# Three curls turn a one-directional field into a cavity mode

We follow one vector field as the curl acts on it repeatedly. It starts as $j_0(kr)\,\hat{\mathbf z}$, where $j_0(kr)=\sin(kr)/(kr)$, $r$ is the distance from the centre and $k$ the wave number. Each Cartesian component solves the Helmholtz equation, yet the field cannot exist in an empty cavity. Along the vertical axis of panel (a) the arrows shorten towards the top of the circle without spreading sideways, so field lines would have to end in empty space, where there is no charge.

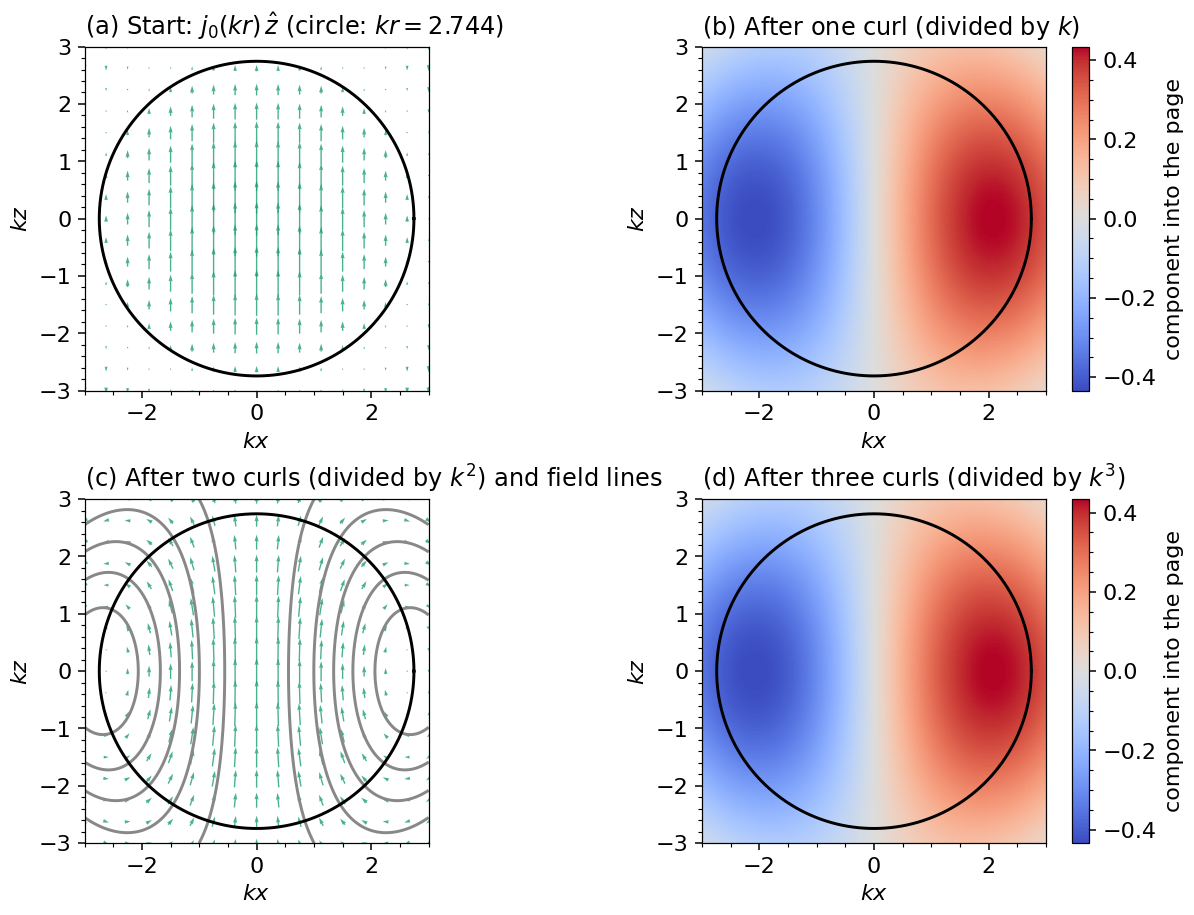

**Figure 1. A field under repeated curls.** Plane through the symmetry axis $z$, evaluated from closed expressions; all fields are rotationally symmetric about $z$. (a) Initial field. (b–d) The field after one, two and three curls, divided by the matching power of $k$. Arrows show in-plane fields; colour shows the component into the page. Grey curves in (c) are field lines. The black circle, $kr=2.744$, marks an ideal, lossless spherical mirror in its lowest mode; the fields outside it are the mathematical continuation of the solution.

## From source-ridden field to closed cycle

The first curl removes the sources, because a curl has no divergence. What remains, panel (b), circulates around the axis: into the page on one side, out of it on the other. The second curl brings the field back into the plane, but not back to panel (a). The arrows now tilt, and the central amplitude is $2/3$ of its initial value; the missing third belonged to a gradient field, which the first curl erased.

The third curl shows whether anything is still being lost. Panel (d), compared with panel (b) in pattern, sign and colour scale, settles the matter: from here on, two curls do nothing except multiply by $k^2$. This is the cycle that Maxwell's equations require of a standing wave. Panel (c) can serve as the electric field $\mathbf E$ and panel (d) as the magnetic field $c\mathbf B$ ($c$ is the speed of light), on a common amplitude scale and a quarter period apart in time.

## Where the mirror fits

A perfect mirror allows no electric field along its surface. The angle at which the grey lines cross the black circle in panel (c) shows that this condition is met all the way round. The circle also fixes the size of the cavity: with mirror radius $R$, the free-space wavelength is $2\pi R/2.744=2.29R$, so the lowest mode fits into a sphere whose diameter is smaller than one wavelength.

The magnetic field, however, is not strongest at the mirror. On the midplane $z=0$, the darkest red in panel (d) lies clearly inside the circle. With $\rho$ the distance from the axis and $B$ the plotted colour value, the vertical electric amplitude there is

$$
E_z=\frac{1}{k\rho}\,\frac{d(k\rho B)}{d(k\rho)}=\frac{B}{k\rho}+\frac{dB}{d(k\rho)} .
$$

At the colour maximum the last term vanishes. Dividing the colour value by the horizontal coordinate of that spot gives $E_z\approx0.2$, or about 30% of the central amplitude $2/3$. The electric field is therefore still well above zero where the magnetic field peaks.

The changing electric field acts as a displacement current along the axis, and its total within radius $\rho$ sets the product $\rho B$. Between the red maximum and the mirror this current still adds to the total, but the circumference grows faster, so $B$ falls. At the mirror the two terms of the equation cancel: $B=0.387$ gives $B/(k\rho)=0.387/2.744=0.141$, and the slope of $B$ is $-0.141$. The electric field vanishes at this point of the midplane. Inside the cavity, the grey lines in panel (c) arch past it from the lower half of the wall to the upper half. There, away from the midplane, the electric field remains finite at the mirror, and its lines start and end on surface charge.